# Redundant rotations and the number of variational parameters

## Premises

I work with a fixed set of $M$ orthonormal spin orbitals and $N$ electrons, $0<N<M$. The operators obey $\{c_p,c_q^\dagger\}=\delta_{pq}$ and $\{c_p,c_q\}=0$. Indices $i,j$ label the first $N$ (occupied) spin orbitals, $a,b$ the remaining (virtual) ones, and $p,q,r$ either kind.

My trial state is a single normalised Slater determinant. Vectors that differ by a phase give the same expectation values, so I count them as one state. By the number of variational parameters, $\nu$, I mean the real dimension of the set of trial states. I call a rotation redundant if it leaves the state unchanged.

## 1. Determinants as rotations of a reference

I take the reference $|0\rangle=c_1^\dagger\cdots c_N^\dagger|\mathrm{vac}\rangle$. Any $N$ orthonormal orbitals can be completed to an orthonormal basis, so every determinant has the form

$$|U\rangle=\tilde c_1^\dagger\cdots\tilde c_N^\dagger|\mathrm{vac}\rangle,\qquad \tilde c_r^\dagger=\sum_p c_p^\dagger U_{pr},$$

with $U$ unitary. By the spectral theorem $U=e^\kappa$ with $\kappa^\dagger=-\kappa$. Such a $\kappa$ has $M$ imaginary diagonal elements and $M(M-1)/2$ independent complex off-diagonal elements, hence $M^2$ real parameters.

I define $\hat\kappa=\sum_{pq}\kappa_{pq}c_p^\dagger c_q$. The anticommutation rules give $[\hat\kappa,c_r^\dagger]=\sum_p c_p^\dagger\kappa_{pr}$. Each further commutator supplies another factor of the matrix $\kappa$, so the nested-commutator series sums to

$$e^{\hat\kappa}c_r^\dagger e^{-\hat\kappa}=\sum_p c_p^\dagger\,(e^\kappa)_{pr}=\tilde c_r^\dagger .$$

Inserting this for each creation operator and using $\hat\kappa|\mathrm{vac}\rangle=0$, I obtain $|U\rangle=e^{\hat\kappa}|0\rangle$.

## 2. The redundant generators

I split the generator into occupied and virtual blocks,

$$\kappa=\begin{pmatrix}A&-X^\dagger\\ X&B\end{pmatrix},$$

where $A$ and $B$ are anti-Hermitian and $X$ is an arbitrary complex $(M-N)\times N$ matrix.

A virtual orbital is empty, so $c_p^\dagger c_b|0\rangle=0$. An occupied orbital cannot be filled twice, so $c_i^\dagger c_j|0\rangle=\delta_{ij}|0\rangle$. Therefore

$$\hat\kappa|0\rangle=(\operatorname{tr}A)\,|0\rangle+\sum_{ai}X_{ai}\,c_a^\dagger c_i|0\rangle .$$

For $X=0$ the reference is an eigenvector of $\hat\kappa$, and

$$e^{\hat\kappa}|0\rangle=e^{\operatorname{tr}A}|0\rangle . \tag{1}$$

The trace of $A$ is imaginary. The occupied–occupied generators thus multiply the determinant by a phase, and the virtual–virtual generators leave even the phase unchanged. Both sets are redundant.

## 3. The set of states

To show that there are no further redundant rotations, I use the one-particle density matrix $D_{pq}=\langle U|c_q^\dagger c_p|U\rangle$. Inverting the orbital transformation gives $c_p=\sum_r U_{pr}\tilde c_r$, so $D_{pq}=\sum_i U_{pi}U_{qi}^*$, or

$$D=UPU^\dagger,\qquad P=\begin{pmatrix}1_N&0\\0&0\end{pmatrix}.$$

Hence $D$ is a Hermitian projector of rank $N$, and every such projector arises from some $U$.

If $|U\rangle$ and $|U'\rangle$ are the same state, their density matrices agree. Then $W=U^\dagger U'$ commutes with $P$, which forces its off-diagonal blocks to vanish: $W=W_{\rm occ}\oplus W_{\rm vir}$.

Conversely, let $U'=UW$ with $W$ of this form. The new occupied orbitals are combinations of the old ones, and antisymmetry of their product gives $|U'\rangle=\det W_{\rm occ}\,|U\rangle$, with $|\det W_{\rm occ}|=1$.

States, rank-$N$ projectors and cosets of block-diagonal unitary matrices are therefore in one-to-one correspondence. The compact Lie group $U(M)$ acts smoothly and transitively on the projectors. By the orbit–stabiliser theorem the states form the manifold

$$\frac{U(M)}{U(N)\times U(M-N)},$$

whose dimension is that of the group minus that of the stabiliser:

$$\nu=M^2-N^2-(M-N)^2=2N(M-N). \tag{2}$$

## 4. The block $X$ as a set of coordinates

The count (2) equals the number of real and imaginary parts in $X$. I now show that these are independent near the reference and that they reach every state.

**Independence.** Expanding $D=e^\kappa Pe^{-\kappa}$ gives

$$D=P+[\kappa,P]+\tfrac12[\kappa,[\kappa,P]]+\dots,\qquad [\kappa,P]=\begin{pmatrix}0&X^\dagger\\X&0\end{pmatrix}.$$

The first-order change has squared norm $\operatorname{tr}[\kappa,P]^2=2\sum_{ai}|X_{ai}|^2$, which is positive for $X\neq0$. The map from $X$ to the tangent space is thus injective, and the dimensions agree. By the inverse function theorem, $X$ provides local coordinates when I set $A=B=0$.

**Finite rotations.** With $A=B=0$, I write the singular value decomposition $X=\sum_k\theta_k v_ku_k^\dagger$. The $u_k$ are orthonormal occupied vectors and the $v_k$ orthonormal virtual vectors. Then $\kappa u_k=\theta_kv_k$ and $\kappa v_k=-\theta_ku_k$, and the exponential series sums to

$$e^\kappa u_k=u_k\cos\theta_k+v_k\sin\theta_k . \tag{3}$$

Occupied vectors orthogonal to all the $u_k$ are unchanged. The overlap of two determinants is the determinant of the overlaps of their occupied orbitals, and the population of the reference virtual space is $\operatorname{tr}[(1-P)D]$. Equation (3) gives

$$\langle0|U\rangle=\prod_k\cos\theta_k,\qquad \operatorname{tr}[(1-P)D]=\sum_k\sin^2\theta_k . \tag{4}$$

**Completeness.** I take any determinant and split its $M\times N$ coefficient matrix $C$ into row blocks $C_{\rm occ}$ and $C_{\rm vir}$. Orthonormality reads $C_{\rm occ}^\dagger C_{\rm occ}+C_{\rm vir}^\dagger C_{\rm vir}=1_N$, so the singular values of $C_{\rm occ}$ lie between 0 and 1. I can therefore write $C_{\rm occ}=L\cos\Theta\,V^\dagger$, with $L,V$ unitary and $\Theta$ diagonal with entries $0\le\theta_k\le\pi/2$.

Replacing $C$ by $CV$ is redundant, and

$$(C_{\rm vir}V)^\dagger(C_{\rm vir}V)=1_N-\cos^2\Theta=\sin^2\Theta .$$

The columns of $C_{\rm vir}V$ are thus orthogonal, with norms $\sin\theta_k$. I call the normalised nonzero columns $v_k$ and the columns of $L$ $u_k$. The columns of $CV$ then have the form (3), so $X=\sum_k\theta_kv_ku_k^\dagger$, summed over the nonzero angles, generates the chosen state.

If I retain $A$ and $B$, the double commutator makes the virtual–occupied block of $D$ equal to $X+\tfrac12(BX-XA)$ through second order. Deleting $A$ and $B$ can therefore change which state a given $X$ labels, but by completeness it loses no state.

## 5. Real orbitals with definite spin

I now take $m$ real orthonormal spatial orbitals, so that $M=2m$, and give each electron spin $\alpha$ or $\beta$. The density matrix becomes $D^\alpha\oplus D^\beta$, and by Section 3 this pair identifies the state.

Real rotations belong to $O(m)$. Their generators are real antisymmetric matrices, with $m(m-1)/2$ parameters. Reversing the sign of one orbital changes a determinant at most by a sign, so I may choose $\det U=1$ and write $U=e^\kappa$.

Suppose the redundant rotations are those acting within blocks of sizes $k_1,\dots,k_s$ that add up to $m$. The states then form $O(m)/[O(k_1)\times\dots\times O(k_s)]$, of dimension

$$\frac{m(m-1)}2-\sum_t\frac{k_t(k_t-1)}2=\frac12\Big(m^2-\sum_tk_t^2\Big)=\sum_{t<u}k_tk_u . \tag{5}$$

**Restricted Hartree–Fock (RHF).** With $n$ doubly occupied orbitals, $D^\alpha=D^\beta$ is one projector of rank $n$. The blocks have sizes $n$ and $m-n$, so

$$\nu_{\rm RHF}=n(m-n). \tag{6}$$

**Unrestricted Hartree–Fock (UHF).** The two projectors have fixed ranks $n_\alpha$ and $n_\beta$ and rotate independently. The set of states is a product, and the dimensions add:

$$\nu_{\rm UHF}=n_\alpha(m-n_\alpha)+n_\beta(m-n_\beta). \tag{7}$$

**High-spin restricted open-shell Hartree–Fock (ROHF).** One rotation acts on both spins. There are $n_c$ closed orbitals, $n_o$ open orbitals holding one $\alpha$ electron each, and $n_v$ virtual orbitals, with projectors $P_c$, $P_o$ and $P_v$. The reference has $D^\alpha=P_c+P_o$ and $D^\beta=P_c$.

A rotation preserves both matrices if and only if it commutes with $P_c$ and $P_o$, and hence with $P_v=1-P_c-P_o$. Equation (5) with three blocks gives

$$\nu_{\rm ROHF}=n_cn_o+n_cn_v+n_on_v . \tag{8}$$

Closed–open rotations move $D^\beta$, open–virtual rotations move $D^\alpha$, and closed–virtual rotations move both. Setting $n_\alpha=n_c+n_o$ and $n_\beta=n_c$ in (7) gives $\nu_{\rm UHF}-\nu_{\rm ROHF}=n_cn_v$, because UHF has a separate closed–virtual block for each spin.

The counts rise and fall symmetrically about half filling, $N=m$, when I plot (6)–(8) against the number of electrons for $m$ = 9 spatial orbitals, with $n_\alpha-n_\beta=n_o$ = 2 for the triplets. The gap $n_cn_v$ between UHF and ROHF is widest in the middle and closes at either end, where there are no closed or no virtual orbitals. Only even $N$ corresponds to these states, and the curves interpolate between those values.

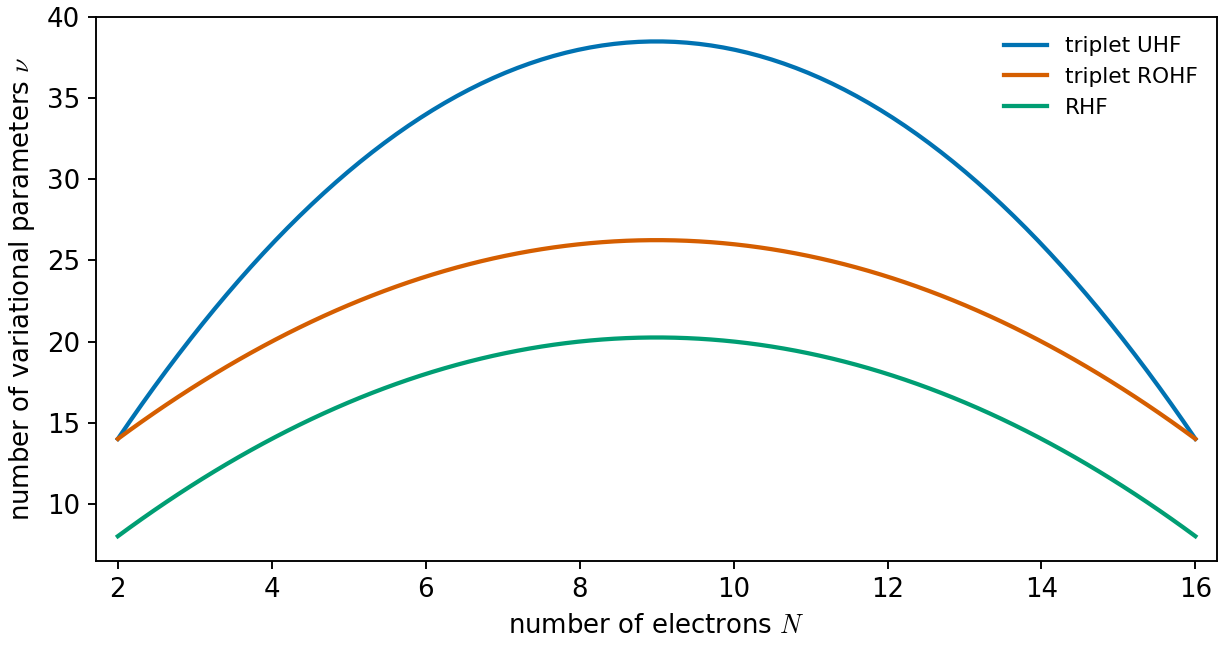

## 6. Point-group restrictions in real RHF

Let a finite group $G$ of order $|G|$ act on the spatial orbitals through real orthogonal matrices $R(g)$. I assume that each irreducible representation $\Gamma$ present is real and stays irreducible over the complex numbers. It has dimension $d_\Gamma$ and occurs $m_\Gamma$ times.

I require each operation to leave the state unchanged. By Section 3 this means $R(g)DR(g)^{\mathsf T}=D$, where $D$ now denotes the spatial projector. In a symmetry-adapted basis, Schur's lemma gives

$$R(g)=\bigoplus_\Gamma 1_{m_\Gamma}\otimes R^\Gamma(g),\qquad D=\bigoplus_\Gamma D^\Gamma\otimes1_{d_\Gamma}.$$

Each $D^\Gamma$ is a real symmetric projector of size $m_\Gamma$ and rank $n_\Gamma$, with $\sum_\Gamma d_\Gamma n_\Gamma=n$. Generators that commute with the group likewise have the form $\bigoplus_\Gamma\kappa^\Gamma\otimes1_{d_\Gamma}$, so degenerate partners rotate together.

For fixed ranks the $D^\Gamma$ vary independently, and (6) applies to each:

$$\nu_G=\sum_\Gamma n_\Gamma(m_\Gamma-n_\Gamma)=\frac1{|G|}\sum_g\chi_{\rm occ}(g)\,\chi_{\rm vir}(g). \tag{9}$$

The second form follows from character orthogonality, with $\chi_{\rm occ}=\sum_\Gamma n_\Gamma\chi_\Gamma$ and $\chi_{\rm vir}=\sum_\Gamma(m_\Gamma-n_\Gamma)\chi_\Gamma$.

## 7. Numerical illustration: CH₄ in STO-3G

I place carbon at the centre of a cube and the hydrogens at four alternate corners, which gives the group $T_d$. The minimal STO-3G basis has $1s$, $2s$ and three $2p$ functions on carbon and one $1s$ function on each hydrogen. Thus $m$ = 9, and the 10 electrons give $n$ = 5 in RHF.

The basis overlap matrix $S$ commutes with every $R(g)$, so orthonormalising with $S^{-1/2}$ preserves the characters. Each carbon $s$ function is invariant and spans $A_1$. The $2p$ functions transform as the coordinates and span $T_2$. The hydrogen character counts the atoms that an operation leaves in place.

| Functions | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| One carbon $s$ ($A_1$) | 1 | 1 | 1 | 1 | 1 |
| Carbon $2p$ ($T_2$) | 3 | 0 | −1 | −1 | 1 |
| Four hydrogen $1s$ | 4 | 1 | 0 | 0 | 2 |

The last row is the sum of the first two, so the basis spans $3A_1+2T_2$. The ranks must satisfy $n_{A_1}+3n_{T_2}=5$ with $n_{A_1}\le3$, whose single solution in non-negative integers is $n_{A_1}=2$, $n_{T_2}=1$. The occupied space is therefore $2A_1+T_2$ and the virtual space $A_1+T_2$.

Equation (9) gives $\nu_G=2\cdot1+1\cdot1$ = 3, and its character form also gives 3. I compare this with the counts from (2) and (6)–(8), which impose no spatial symmetry:

| Trial state | Real generators | Redundant | $\nu$ |
|---|---|---|---|
| General complex determinant | 324 | 164 | 160 |
| Real UHF, $n_\alpha=n_\beta=5$ | 72 | 32 | 40 |
| Real UHF, $n_\alpha=6$, $n_\beta=4$ | 72 | 34 | 38 |
| Real triplet ROHF, $(n_c,n_o,n_v)=(4,2,3)$ | 36 | 10 | 26 |
| Real RHF | 36 | 16 | 20 |
| Real RHF restricted to $T_d$ | 4 | 1 | 3 |

To display the parameters of the last row, I take any $T_d$-invariant RHF reference. I order its occupied orbitals as $1a_1$, $2a_1$ and the three $1t_2$ partners, and its virtual orbitals as $3a_1$ and the three matching $2t_2$ partners. Then

$$X=\begin{pmatrix}x_1&x_2&0&0&0\\0&0&y&0&0\\0&0&0&y&0\\0&0&0&0&y\end{pmatrix}.$$

Its singular values are $\rho=\sqrt{x_1^2+x_2^2}$ and, three times, $|y|$. Both spins rotate alike, so (4) gives the overlap with the reference and the number of electrons in its virtual space as

$$\langle0|U\rangle=\cos^2\rho\,\cos^6y,\qquad N_{\rm vir}=2\left(\sin^2\rho+3\sin^2y\right).$$

For assumed model amplitudes $x_1$ = 0.1, $x_2$ = 0.2 and $y$ = 0.3, I find $\rho$ = 0.224, an overlap of 0.7228 and $N_{\rm vir}$ = 0.6223. Exponentiating the full $9\times9$ generator and squaring the determinant of its occupied block gives the same overlap, 0.7228.

The remaining symmetry-allowed generator mixes $1a_1$ with $2a_1$. Multiplying $U$ on the right by this rotation leaves $D$ unchanged, by Section 3. Of the 36 real orbital rotations of CH₄ in this basis, 20 change the RHF state, and the $T_d$ restriction leaves 3 variational parameters: $x_1$, $x_2$ and $y$.